# Lindemann melting temperature in the Debye model

The Lindemann criterion places the melting of a crystal at the temperature where the root-mean-square displacement of an atom reaches a fixed fraction of the distance between neighbours. To turn this criterion into a formula, we calculate the mean square displacement as a function of temperature and then solve for the temperature.

## 1. Premises and conventions

**P1. Lattice.** There are $N$ identical atoms of mass $M$ on a three-dimensional Bravais lattice of volume $V$, with nearest-neighbour distance $d$. The boundary conditions are periodic, and the centre of mass is held fixed.

**P2. Harmonic motion.** The potential energy is quadratic in the displacements from the lattice sites. The force constants and $d$ are independent of temperature and of $M$. Every mode other than the three uniform translations has a positive frequency. The crystal is in canonical equilibrium at temperature $T$.

**P3. Debye spectrum.** The modes are labelled by a wave vector $\mathbf q$ and one of three branches. All three branches are given the angular frequency $\omega=cq$, with a single sound speed $c$. The Brillouin zone is replaced by a sphere that holds the same number $N$ of wave vectors. We take $N$ large and replace sums over $\mathbf q$ by integrals.

**P4. Lindemann criterion.** The crystal is postulated to melt when

$$\langle u^2\rangle=L^2d^2, \tag{1}$$

where the Lindemann ratio $L$ is a dimensionless parameter of the model.

Here $\mathbf u$ is the displacement of one atom from its own site, and $u^2=u_x^2+u_y^2+u_z^2$ includes all three components. Angle brackets denote the thermal average, $k_B$ is the Boltzmann constant and $\hbar$ is the reduced Planck constant.

## 2. From atoms to normal modes

Number the Cartesian displacements of all atoms as $u_i$, with $i=1,\dots,3N$, and call their momenta $p_i$. By P2 the Hamiltonian is

$$H=\sum_i\frac{p_i^2}{2M}+\frac12\sum_{i,j}\Phi_{ij}u_iu_j ,$$

where $\Phi$ is the real symmetric matrix of force constants.

> **Predict.** Each displacement is a superposition of many modes. When you form $\sum_i u_i^2$, do cross terms between different modes survive?

They cancel. By the spectral theorem, an orthogonal matrix $O$ diagonalises $\Phi$, and we write the eigenvalues as $M\omega_s^2$. Define the mode coordinates $Q_s=\sum_iO_{is}u_i$ and the mode momenta $P_s=\sum_iO_{is}p_i$. An orthogonal transformation preserves both the canonical commutators and sums of squares, so

$$H=\sum_s\left(\frac{P_s^2}{2M}+\frac12M\omega_s^2Q_s^2\right),\qquad \sum_iu_i^2=\sum_sQ_s^2 .$$

The crystal is therefore a set of independent oscillators. Fixing the centre of mass removes the three translations. All sites of a Bravais lattice are equivalent, so the average of $\sum_iu_i^2$ is $N\langle u^2\rangle$, and

$$\langle u^2\rangle=\frac1N\sum_s\langle Q_s^2\rangle , \tag{2}$$

with the sum running over the modes of positive frequency.

## 3. The amplitude of one mode

> **Predict.** Use classical equipartition to find $\langle Q^2\rangle$ for a mode of frequency $\omega$. What do you expect to replace this value at $T=0$?

Equipartition sets $\tfrac12M\omega^2\langle Q^2\rangle=\tfrac12k_BT$, which gives $k_BT/(M\omega^2)$. For the quantum result, start from the levels $E_n=\hbar\omega(n+\tfrac12)$ and put $\beta=1/(k_BT)$. The partition function is a geometric series:

$$Z=\sum_{n=0}^{\infty}e^{-\beta E_n}=\frac{1}{2\sinh(\beta\hbar\omega/2)} .$$

The mean energy follows by differentiation:

$$\langle E\rangle=-\frac{\partial\ln Z}{\partial\beta}=\frac{\hbar\omega}{2}\coth\frac{\beta\hbar\omega}{2} .$$

By the virial theorem for a quadratic potential, the mean potential energy in each level is half of the energy of that level. Hence $M\omega^2\langle Q^2\rangle=\langle E\rangle$, or

$$\langle Q^2\rangle=\frac{\hbar}{2M\omega}\coth\frac{\hbar\omega}{2k_BT} . \tag{3}$$

As $T\to0$ the hyperbolic cotangent tends to 1, leaving the zero-point value $\hbar/(2M\omega)$.

## 4. Counting the modes

> **Predict.** The wave vectors fill a sphere uniformly, and $\omega$ is proportional to $q$. With what power of $\omega$ does the number of modes per unit frequency grow?

It grows with the second power. Periodic boundary conditions allow one wave vector per volume $(2\pi)^3/V$ of reciprocal space. The radius $q_D$ of the Debye sphere therefore obeys

$$\frac{V}{(2\pi)^3}\,\frac{4\pi}{3}q_D^3=N,\qquad q_D=\left(\frac{6\pi^2N}{V}\right)^{1/3}. \tag{4}$$

Define the Debye frequency $\omega_D=cq_D$ and the Debye temperature $\Theta=\hbar\omega_D/k_B$. With three branches, the number of modes below $\omega$ is $3N(\omega/\omega_D)^3$. Its derivative is the density of modes,

$$g(\omega)=\frac{9N\omega^2}{\omega_D^3},\qquad 0<\omega\le\omega_D . \tag{5}$$

Replace the sum in (2) by an integral weighted with (5), and insert (3):

$$\langle u^2\rangle=\frac{9\hbar}{2M\omega_D^3}\int_0^{\omega_D}\omega\coth\frac{\hbar\omega}{2k_BT}\,d\omega .$$

The substitution $x=\omega/\omega_D$ turns this into

$$\langle u^2\rangle=2u_0^2\int_0^1x\coth\frac{x\Theta}{2T}\,dx,\qquad u_0^2=\frac{9\hbar^2}{4Mk_B\Theta} . \tag{6}$$

As $T\to0$ the integral tends to $1/2$, so $u_0^2$ is the zero-point mean square displacement. Since $\coth$ is a decreasing function of its positive argument, $\langle u^2\rangle$ rises continuously and strictly with $T$.

## 5. High temperature, with a bound on the error

> **Predict.** Is the quantum amplitude (3) larger or smaller than the equipartition value? Does the difference grow or shrink on heating at high temperature?

Both questions are settled by the inequality

$$\frac1y<\coth y<\frac1y+\frac y3\qquad(y>0).$$

To prove the left half, take $f(y)=y\cosh y-\sinh y$. It vanishes at $y=0$ and has the derivative $y\sinh y>0$, so $f$ is positive for $y>0$. Dividing by $y\sinh y$ gives $\coth y-1/y>0$.

For the right half, take $w(y)=(1+y^2/3)\sinh y-y\cosh y$. It also vanishes at zero, and its derivative is $yf(y)/3>0$. Dividing $w>0$ by $y\sinh y$ gives $1/y+y/3-\coth y>0$.

Now set $y=\hbar\omega/(2k_BT)$ and multiply by $\hbar/(2M\omega)$:

$$\frac{k_BT}{M\omega^2}<\langle Q^2\rangle<\frac{k_BT}{M\omega^2}+\frac{\hbar^2}{12Mk_BT} . \tag{7}$$

The quantum amplitude is the larger one. Its excess has a bound that is the same for every mode and falls as $1/T$.

> **Predict.** Modes of low frequency have large amplitudes, but there are few of them. Which part of the spectrum dominates the classical value of $\langle u^2\rangle$?

No part dominates. The factor $\omega^2$ in (5) cancels the $1/\omega^2$ of equipartition, so equal frequency intervals contribute equally:

$$\langle u^2\rangle_{\rm cl}=\frac1N\int_0^{\omega_D}\frac{9N\omega^2}{\omega_D^3}\,\frac{k_BT}{M\omega^2}\,d\omega=\frac{9k_BT}{M\omega_D^2}=\frac{9\hbar^2T}{Mk_B\Theta^2} . \tag{8}$$

With three modes per atom, the last term of (7) contributes $\hbar^2/(4Mk_BT)$ to the upper bound on $\langle u^2\rangle$. Dividing by (8) gives

$$1<\frac{\langle u^2\rangle}{\langle u^2\rangle_{\rm cl}}<1+\frac{\Theta^2}{36T^2} . \tag{9}$$

For $T\ge\Theta$, the full result (6) therefore exceeds the linear law (8) by less than one part in 36.

Inequality (9) confines the full result (6) between the linear law (8) and an upper bound, and the figure shows all three against $T/\Theta$ in units of $u_0^2$, in which they are the same for every Debye crystal. On cooling, the full result levels off at the zero-point value, while the linear law $4T/\Theta$ falls towards zero and the bound diverges. On heating, the two limits close in on the full result, and near $T=\Theta$ the three curves almost coincide.

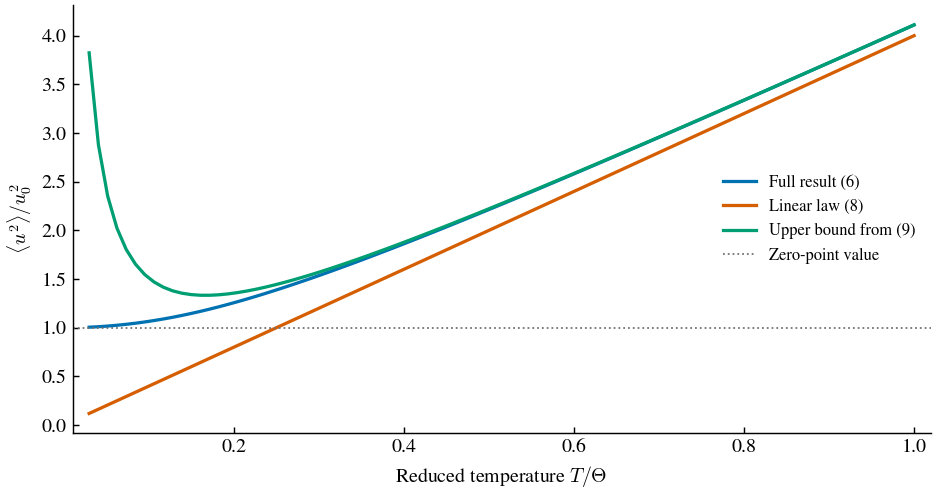

## 6. The melting temperature

> **Predict.** Combine (1) with (8). With what powers of $L$, $d$, $M$ and $\Theta$ does the melting temperature scale?

Let $T_m$ be the temperature at which the linear law meets the criterion:

$$\frac{9\hbar^2T_m}{Mk_B\Theta^2}=L^2d^2 .$$

Solving for $T_m$ gives the **Lindemann melting temperature**,

$$\boxed{T_m=\frac{L^2d^2Mk_B\Theta^2}{9\hbar^2}} \tag{10}$$

To find its range of validity, let $T_*$ be the temperature at which the full expression (6) meets the criterion. Because (6) rises from $u_0^2$ without limit, there is one positive solution if $L^2d^2>u_0^2$, and none otherwise. Equations (6) and (10) give $T_m/\Theta=L^2d^2/(4u_0^2)$, so this condition reads $T_m>\Theta/4$.

> **Predict.** Does $T_*$ lie above or below $T_m$?

It lies below. Since $\langle u^2\rangle_{\rm cl}=L^2d^2\,T/T_m$, inequality (9) becomes

$$\frac{T}{T_m}<\frac{\langle u^2\rangle}{L^2d^2}<\frac{1}{T_m}\left(T+\frac{\Theta^2}{36T}\right).$$

At $T=T_m$ the left side equals 1, so the threshold has already been passed. The right side equals 1 when $T^2-T_mT+\Theta^2/36=0$. For $T_m\ge\Theta/3$ this quadratic has real roots, and at its larger root $T_+$ the threshold has not yet been reached. Therefore

$$T_+<T_*<T_m,\qquad T_+=\frac{T_m}{2}\left(1+\sqrt{1-\frac{\Theta^2}{9T_m^2}}\right). \tag{11}$$

Under P1–P4 and for $T_m\ge\Theta$, the difference $T_m-T_*$ is less than the fraction $\tfrac12\left(1-\sqrt{8/9}\right)$ of $T_m$, which is 2.86 %.

> **Predict.** Equation (10) contains $M$ and $\hbar$. Does it give a higher melting temperature for a heavier isotope? Is it a quantum result?

The answer to both is no. Substituting $\Theta=\hbar cq_D/k_B$ removes $\hbar$:

$$k_BT_m=\frac{(q_Dd)^2}{9}\,L^2Mc^2 . \tag{12}$$

The eigenvalues $M\omega_s^2$ belong to $\Phi$, which by P2 is independent of the mass. All frequencies, and with them $c$ and $\Theta$, thus scale as $M^{-1/2}$. The product $M\Theta^2$ is unchanged by isotopic substitution, and so is $T_m$.

## 7. The same integral in two dimensions

Now place the $N$ atoms on a plane lattice in a periodic square of side $\ell$, and let them move within the plane. Keep P2, and apply P3 with two branches and a disc in place of the sphere.

> **Predict.** Does the density of modes still cancel the $1/\omega^2$ of equipartition?

The cancellation is now partial. Counting wave vectors gives $(\ell/2\pi)^2\pi q_D^2=N$. The number of modes below $\omega$ is $2N(\omega/\omega_D)^2$, so $g(\omega)=4N\omega/\omega_D^2$, and the integrand behaves as $1/\omega$. Its integral diverges at zero frequency.

We therefore start the integral at the lowest frequency of the finite square, $\omega_{\min}=2\pi c/\ell$. Then $(\omega_D/\omega_{\min})^2=N/\pi$, and

$$\langle u^2\rangle_{\rm cl}=\frac{4k_BT}{M\omega_D^2}\int_{\omega_{\min}}^{\omega_D}\frac{d\omega}{\omega}=\frac{2\hbar^2T}{Mk_B\Theta^2}\,\ln\frac N\pi , \tag{13}$$

where $\Theta$ is the Debye temperature of the plane lattice. Changing the lower limit by a fixed factor adds a constant to the logarithm and leaves the coefficient of $\ln N$ unchanged. By (7), the quantum excess is positive and less than $\hbar^2/(6Mk_BT)$ for any $N$, so it cannot remove the divergence.

At fixed density and any fixed $T>0$, the mean square displacement thus grows as $\ln N$ and exceeds $L^2d^2$ in a large enough sheet. In two dimensions, criterion (1) defines no positive melting temperature that is independent of size.

## 8. Numerical illustration: two model bcc wiring metals

A body-centred cubic (bcc) lattice with cube edge $a$ has two atoms per cube, and nearest neighbours are half a body diagonal apart. With (4),

$$d=\frac{\sqrt3}{2}a,\qquad \frac NV=\frac{2}{a^3},\qquad q_D=\frac{(12\pi^2)^{1/3}}{a} .$$

The coefficient $(q_Dd)^2/9$ in (12) is then $(12\pi^2)^{2/3}/12$, which equals 2.01.

Model A has the atomic mass of molybdenum, 95.95 amu, and model B has that of tungsten, 183.84 amu. For both we assume a cube edge of 0.32 nm and a Lindemann ratio of 0.1. We assume Debye temperatures of 400 K for A and 300 K for B. The results rest on these assumed parameters and belong to the models, not to the real metals.

The nearest-neighbour distance is 0.277 nm, so the criterion is met at a root-mean-square displacement of 27.7 pm.

> **Predict.** Model B has the heavier atoms but the lower Debye temperature. Which model melts at the higher temperature?

With equal $L$ and $d$, equation (10) gives

$$\frac{T_m^{B}}{T_m^{A}}=\frac{M_B\Theta_B^2}{M_A\Theta_A^2} .$$

This ratio is 1.08, so (10) gives B the higher $T_m$, whatever common value of $L$ is assumed. The table lists the values from (10) and (11), with $T_*$ found by solving (1) and (6) numerically.

| Quantity | Model A | Model B |
|---|---|---|
| Sound speed $c=k_B\Theta/(\hbar q_D)$, in m/s | 3410 | 2560 |
| Zero-point ratio $u_0/d$ | 0.0192 | 0.0161 |
| Melting temperature $T_m$, in K | 2701 | 2911 |
| $T_m/\Theta$ | 6.75 | 9.70 |
| Quantum shift $T_m-T_*$, in K | 1.65 | 0.859 |
| Bound on the shift $T_m-T_+$, in K | 1.65 | 0.859 |

In both models $u_0/d$ is below $L$, so the criterion has a solution, and $T_m$ exceeds $\Theta$, so the high-temperature condition is met. The quantum shift is less than a thousandth of $T_m$ in each case. To that accuracy, the Lindemann melting temperatures of the two Debye crystals are 2701 K for model A and 2911 K for model B.